FREE-GROWTH UNDERCOOLING OF TIN ON A FLAT CIRCULAR FACET

STATEMENT

A thin layer of solid tin covers a flat circular facet of diameter d in a tin melt. Its edge is held at the rim of the facet. The layer grows without an energy barrier when the undercooling ΔT exceeds

ΔT_fg = 4γ/(ΔS_v d).   (1)

Here γ is the solid–liquid interfacial energy per area and ΔS_v is the entropy of fusion per volume of solid. Write s = ΔT/ΔT_fg.

For 0 < s < 1 the layer bulges into a spherical cap and stops. The cap meets the facet plane at the angle θ, measured through the solid, and has the height h₋:

sin θ = s, θ < 90°,   h₋ = (d/2)[1 − √(1 − s²)]/s.   (2)

Further growth from this cap needs the energy

ΔG_b = (πγd²/3)(1 − s²)^(3/2)/s².   (3)

At s = 1 the barrier is zero and the cap is a hemisphere of diameter d. For s > 1 no cap held at the rim is in equilibrium.

CONVENTIONS AND COMMON PREMISES

The melt is pure tin at uniform temperature T and fixed pressure. The undercooling is ΔT = T_m − T, where T_m is the equilibrium temperature of a flat solid–liquid interface. The entropy ΔS_v is that of the liquid minus that of the solid, so it is positive. It is taken as constant between T and T_m, and the two phases are given the same density.

Let Δg be the free energy released per volume of solid formed. It is zero at T_m, and its derivative with respect to T is −ΔS_v. Integration from T_m down to T gives

Δg = ΔS_v ΔT.   (4)

The energy γ is isotropic and independent of curvature. The facet is covered with solid tin from the start, so the energy of the facet–tin interface is a constant. The initial layer is treated as having zero thickness. Write a = d/2 for the facet radius. The z axis points from the facet into the melt, and the facet lies at z = 0.

Let A be the area of the solid–liquid front and V the volume of solid between facet and front. The free energy relative to the flat layer is

G = γ(A − πa²) − Δg V.   (5)

MODEL SYSTEM AND VALUES

The model system is β-Sn on a circular CoSn₃ facet of diameter 1000 nm in a solder joint. Complete coverage of the facet by β-Sn is a premise of the model. The parameters are an assumed γ = 0.06 J/m² and an assumed ΔS_v = 8 × 10⁵ J/(m³ K). Equation (1) then gives ΔT_fg = 0.300 K.

The same parameters give these thresholds for other facet diameters:

d (nm) | ΔT_fg (K)
500 | 0.600
1000 | 0.300
2000 | 0.150
5000 | 0.0600

Solved for the diameter, (1) states that at a given ΔT the facets with d > 4γ/(ΔS_v ΔT) permit free growth. At an undercooling of 0.5 K this limiting diameter is 600 nm in the model. If a joint with uniform temperature cools slowly and its facets share the same γ and ΔS_v, the largest facet reaches its threshold first.

Below the threshold, (2) and (3) give the arrested caps on the 1000 nm facet. The barrier is expressed in units of k_B T at an assumed temperature of 500 K:

s | θ (degrees) | h₋ (nm) | ΔG_b/(k_B T)
0.5 | 30 | 134 | 2.36 × 10⁷
0.9 | 64.2 | 313 | 9.31 × 10⁵
0.99 | 81.9 | 434 | 2.61 × 10⁴

FIRST DERIVATION: THE ENERGY OF A CAP AT GIVEN VOLUME

This route finds the least energy at each volume and asks whether that energy ever rises as the volume grows.

Step 1. The shape of least area. Fix V and the circular rim, and let the front lie in z ≥ 0. The least area belongs to the spherical cap. To see this, complete the cap to its full sphere by adding the part of the sphere below z = 0. Attach that same part to any competing front with the same rim and the same V. The competing closed surface encloses the volume of the sphere, so by the isoperimetric theorem its area is at least that of the sphere. The added part is common to both surfaces, so the competing front has at least the area of the cap.

Step 2. Geometry. A cap of height h on a rim of radius a has the sphere radius

R = (a² + h²)/(2h).

Its volume and curved area are

V = πh(3a² + h²)/6,   A = 2πRh = π(a² + h²).   (6)

The volume rises steadily with h, since dV/dh = π(a² + h²)/2 > 0. The height therefore labels the volume uniquely.

Step 3. Energy. Insert (6) into (5):

G(h) = πγh² − πΔg h(3a² + h²)/6.   (7)

The derivative is

dG/dh = 2πγh − (πΔg/2)(a² + h²)
      = −(πΔg/2)[h² − (4γ/Δg)h + a²].   (8)

Step 4. The threshold. The bracket in (8) is a quadratic in h with the roots

h± = 2γ/Δg ± √[(2γ/Δg)² − a²].   (9)

If 2γ/Δg < a, there are no real roots. The bracket is then positive for every h, so G falls at every height and no barrier exists. This condition reads

Δg > 2γ/a = 4γ/d.

With (4) it becomes ΔT > 4γ/(ΔS_v d), which is (1).

Step 5. Below the threshold. If 2γ/Δg > a, both roots are real and positive. By (8), G falls for h < h₋, rises for h₋ < h < h₊ and falls again for h > h₊. The flat layer thus runs down to the local minimum at h₋ and stops there.

Since Δg = 2γs/a, the scaled height x = h/a turns (8) into

dG/dx = πγa²[2x − s(1 + x²)],   (10)

with roots x± = [1 ± √(1 − s²)]/s. The lower root is the height in (2). The geometry of a cap gives tan(θ/2) = h/a = x, hence sin θ = 2x/(1 + x²). At a root of (10) this equals s. Since x₋ < 1, the angle of the arrested cap is below 90°.

Step 6. The barrier. The bracket in (10) equals −s(x − x₋)(x − x₊). Its integral from x₋ to x₊ is s(x₊ − x₋)³/6. With x₊ − x₋ = 2√(1 − s²)/s this gives

ΔG_b = πγa² · 4(1 − s²)^(3/2)/(3s²).

Replacing a by d/2 gives (3). By Step 1, every continuous path to volumes beyond that of h₊ passes the volume of h₊ with at least this energy, so no other shape of the front lowers the barrier.

Step 7. The threshold itself. At s = 1 the bracket in (10) is −(1 − x)². It is zero at x = 1, where h = a, and negative elsewhere. The hemisphere is therefore a marginal equilibrium, and growth at every height requires ΔT to exceed ΔT_fg.

For s < 1 the free energy has a minimum, where the cap stops, and a maximum that blocks further growth; at s = 1 the two have merged at the hemisphere, and for s > 1 the energy falls at every height. The curves show G/(πγa²), obtained by integrating (10) from the flat layer, against the scaled height x = h/a, with s held fixed along each curve.

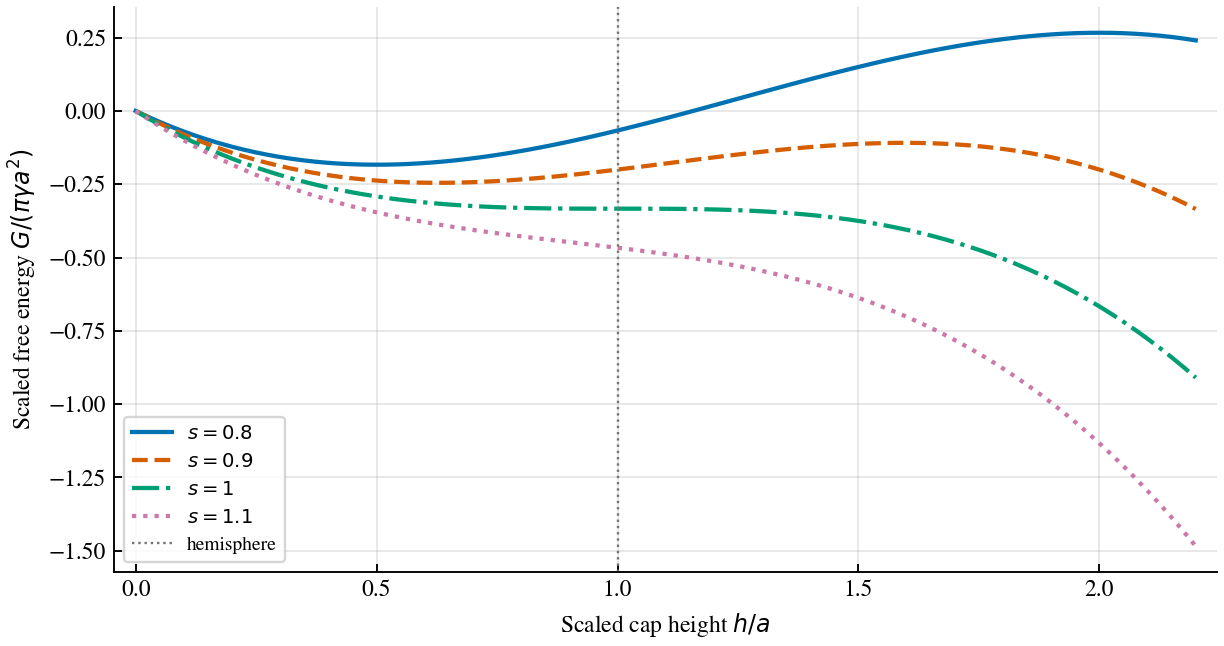

A consequence for thermal activation follows from (3). Let the barrier that can be crossed in the available time be n k_B T. The onset then lies where ΔG_b = n k_B T. Close to the threshold, 1 − s² tends to 2(1 − s), so to leading order

1 − s = ½[3n k_B T/(πγd²)]^(2/3).   (11)

With an assumed n = 60 and the model parameters above, the full equation (3) gives 1 − s = 1.8 × 10⁻⁴. This is the fraction by which activation lowers the onset in the model.

SECOND DERIVATION: FORCE BALANCE AND DISSIPATION

This route assumes no spherical shape. It balances the forces on an arbitrary front and then follows the motion of that front.

Step 1. Law of motion. Let n be the unit normal of the front pointing into the melt. Let κ be the sum of the two principal curvatures, positive for a solid sphere in the melt. Take the normal velocity of the front as

v = M w,   w = Δg − γκ,   (12)

with a constant mobility M > 0. The front is in equilibrium when w = 0 at every point.

Step 2. Force at the rim. At the rim let ν be the unit vector that is tangent to the front, perpendicular to the rim and directed out of the front. Under a small displacement field X the area changes by

δA = ∫ κ X·n dA + ∮ X·ν ds.   (13)

A rigid shift along z leaves the area unchanged. Putting the constant unit vector along z for X gives

∫ κ n_z dA = −∮ ν_z ds.   (14)

The front and the facet together form a closed surface, and the total flux of a constant vector through it is zero. The flux through the facet along its outward normal is −πa², so

∫ n_z dA = πa².   (15)

Step 3. Net upward force. Multiply w by n_z, integrate over the front and use (14) and (15):

∫ w n_z dA = πa²Δg + γ∮ ν_z ds.

A unit vector has ν_z ≥ −1, and the rim has length 2πa. Therefore

∫ w n_z dA ≥ πa²Δg − 2πaγ = πa²(Δg − 4γ/d).   (16)

If Δg > 4γ/d, the right side is positive, so w cannot be zero everywhere. No front of any shape held at the rim is then in equilibrium. With (4) the condition is again ΔT > 4γ/(ΔS_v d).

Step 4. Growth above the threshold. The absence of an equilibrium must still be shown to imply growth. With the rim fixed, (13) gives dA/dt = ∫ κv dA, while dV/dt = ∫ v dA. From (5) and (12),

dG/dt = ∫ (γκ − Δg)v dA = −M∫ w² dA.   (17)

Let Q = πa²(Δg − 4γ/d) > 0. The Cauchy–Schwarz inequality, n_z² ≤ 1 and (16) give

∫ w² dA ≥ (∫ w n_z dA)²/∫ n_z² dA ≥ Q²/A.

Hence

dG/dt ≤ −M Q²/A.   (18)

Suppose that A stayed below some fixed bound for all time. By (18), G would then fall without limit. But the isoperimetric inequality 36πV² ≤ (A + πa²)³ would bound V, and (5) would bound G from below. This contradiction shows that A exceeds every bound.

The volume follows. The flat layer starts with G = 0, and (17) keeps G ≤ 0 afterwards. Equation (5) then requires

V ≥ γ(A − πa²)/Δg,

so V exceeds every bound as well. This is free growth.

Step 5. Arrest below the threshold. Let 0 < Δg < 4γ/d. Take a spherical cap of radius R = 2γ/Δg on the rim, with θ < 90° and sin θ = a/R. Since R > a, such a cap exists. Its curvature is κ = 2/R = Δg/γ, so w = 0 and it does not move.

The flat layer starts inside this cap. If the moving front first touched the cap from within at a point off the rim, its curvature there would be at least 2/R, and (12) would give v ≤ 0. The comparison principle for the parabolic law (12) therefore keeps the front inside or on the cap. Its volume stays bounded, and free growth does not occur. Since a/R = aΔg/(2γ) = s, the blocking cap has sin θ = s, in agreement with (2).

At Δg = 4γ/d equality in (16) is reached by the hemisphere, whose front meets the facet plane at a right angle along the whole rim.

Step 6. Facets of other outline. For a facet of area A_f and perimeter P, replace πa² by A_f and 2πa by P in Steps 2 and 3. No front held at the rim is in equilibrium if

Δg > γP/A_f.   (19)

For a convex polygon whose sides all touch an inscribed circle of diameter d, the area is A_f = Pd/4. Condition (19) then reads Δg > 4γ/d. For such a facet, an undercooling above (1), with d the diameter of the inscribed circle, excludes every equilibrium front held at the rim.

WHAT EACH ROUTE ASSUMES

Both routes use the common premises: a pure melt at uniform temperature, constant ΔS_v, equal densities, isotropic γ and a facet covered by solid tin from the start. Both keep the edge of the tin on the rim, and both let the front grow until it meets another solid or the boundary of the melt.

The first route further assumes that
– the front lies in z ≥ 0 and relaxes to its least area at each volume;
– the volume then changes in the direction of falling G, apart from the activated crossing described by (11).
It needs no value of the mobility and no law for the local velocity. It yields the barrier (3) as well as the threshold.

The second route further assumes that
– the front moves by (12) with a constant positive mobility;
– the front remains smooth and does not intersect itself, so that (13) to (18) hold at each time.
It needs neither a spherical front nor relaxation at fixed volume. It yields the condition (19) for other outlines as well as the threshold.

The threshold contains no mobility, because M multiplies w in (12) and does not alter the sign of the right side of (16). The first route obtains 4γ/d from the loss of real roots in (9), the second from the largest force that the rim can exert on the front.